Dear colleague,

One reflectivity fringe marks a fixed loss of amorphous thickness, so its period responds to the optics as well as to the regrowth. Consider a model amorphous silicon film on a crystal at 800 K, probed in s polarisation from an ambient of index 1 at vacuum wavelength $\lambda$ = 1523 nm. Its assumed index at that temperature is $n$ = 3.8. At normal incidence, let the fringe period be $\tau$ = 4400 s.

**Question.** Which way, and how far, does $\tau$ move if one changes, one at a time,

- (a) the external angle of incidence, from 0° to 60°;
- (b) the temperature, by +10 K;
- (c) the probe wavelength, to 2000 nm?

**The result to use.** Assume flat interfaces, lossless media, no reflection from the back of the crystal, and constant temperature and velocity during a fringe. Let $r_1$ and $r_2$ be the real, nonzero amplitude reflection coefficients of the surface and the buried interface, both of magnitude below 1. For thickness $d$ and internal angle $\theta_A$ from the normal,

$$R=\frac{r_1^2+r_2^2+2r_1r_2\cos\delta}{1+r_1^2r_2^2+2r_1r_2\cos\delta},\qquad \delta=\frac{4\pi n d\cos\theta_A}{\lambda}.$$

The derivative of $R$ with respect to $\cos\delta$ has the numerator $2r_1r_2(1-r_1^2)(1-r_2^2)$, which is nonzero. $R$ is therefore monotonic in $\cos\delta$, and one fringe means a change of $2\pi$ in $\delta$. With $v=-\mathrm{d}d/\mathrm{d}t>0$ during regrowth,

$$\Delta d=\frac{\lambda}{2n\cos\theta_A},\qquad v=\frac{\lambda}{2n\tau\cos\theta_A}.$$

For the starting case, $\Delta d$ = 200 nm and $v$ = 0.0455 nm/s.

**Reasoning first.** Let the model velocity depend on temperature alone.

- (a) Tilting reduces the normal component of the wavevector in the film. More thickness must regrow per fringe, so $\tau$ lengthens.
- (b) Thermally activated regrowth speeds up. If the index also rises with temperature, each fringe needs less thickness. Both effects shorten $\tau$.
- (c) A longer wavelength needs more thickness per fringe. An assumed lower index of 3.7 at the new wavelength adds to this, so $\tau$ lengthens.

**Now the sizes.** For (a), Snell's law $\sin\theta_0=n\sin\theta_A$, with external angle $\theta_0$, gives

$$\frac{\tau_a}{\tau}=\frac{1}{\sqrt{1-\sin^2\theta_0/n^2}}.$$

For (b), assume an activation energy $E$ = 2.7 eV and an index slope of 3 × 10⁻⁴ per kelvin. With $T'$ and $n'$ the new temperature and index,

$$\frac{\tau_b}{\tau}=\frac{n}{n'}\exp\left[\frac{E}{k_B}\left(\frac{1}{T'}-\frac{1}{T}\right)\right].$$

The velocity is multiplied by 1.62 and the index by 1.0008.

For (c), with new wavelength $\lambda''$ and index $n''$, $\tau_c/\tau=\lambda'' n/(\lambda n'')$.

| Change | New period (s) | Relative change (%) |
|---|---:|---:|
| (a) tilt | 4520 | 2.70 |
| (b) heating | 2710 | −38.4 |
| (c) wavelength | 5930 | 34.9 |

These are the model's responses. In (a) and (c) the interface moves at its old velocity; in (b) it moves faster. If you left the cosine out of the velocity formula after the tilt, you would obtain 0.974 $v$ and mistake a change of geometry for slower regrowth.

The fringe period is plotted against the temperature change from 800 K, at normal incidence and 1523 nm, with $E$ = 2.7 eV and an index slope of 3 × 10⁻⁴ per kelvin. Horizontal lines mark the periods after the tilt to 60° and after the change to 2000 nm, both at 800 K. The curve crosses the tilt line very close to zero temperature change, and it reaches the wavelength line with less than 10 K of cooling.

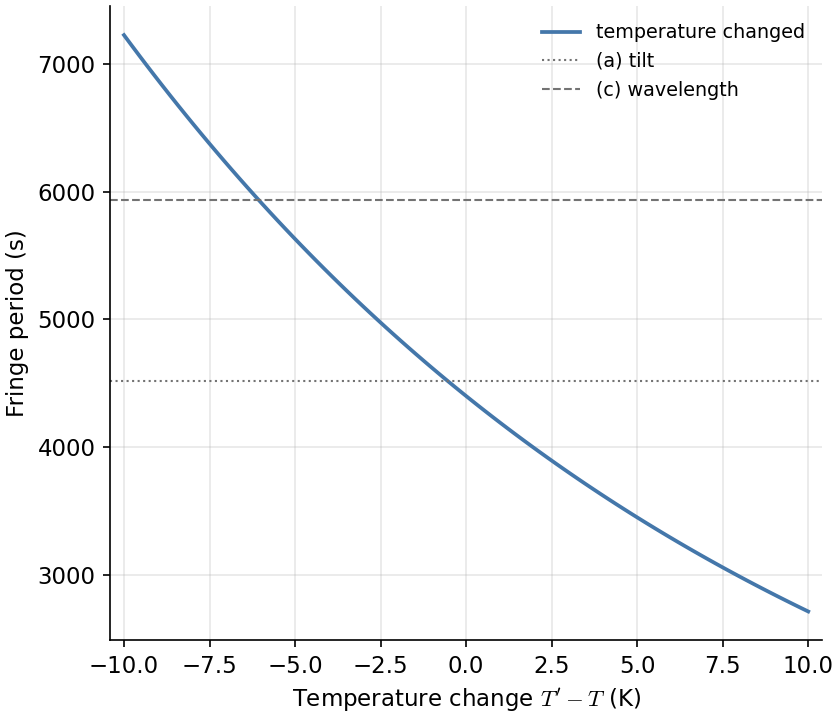

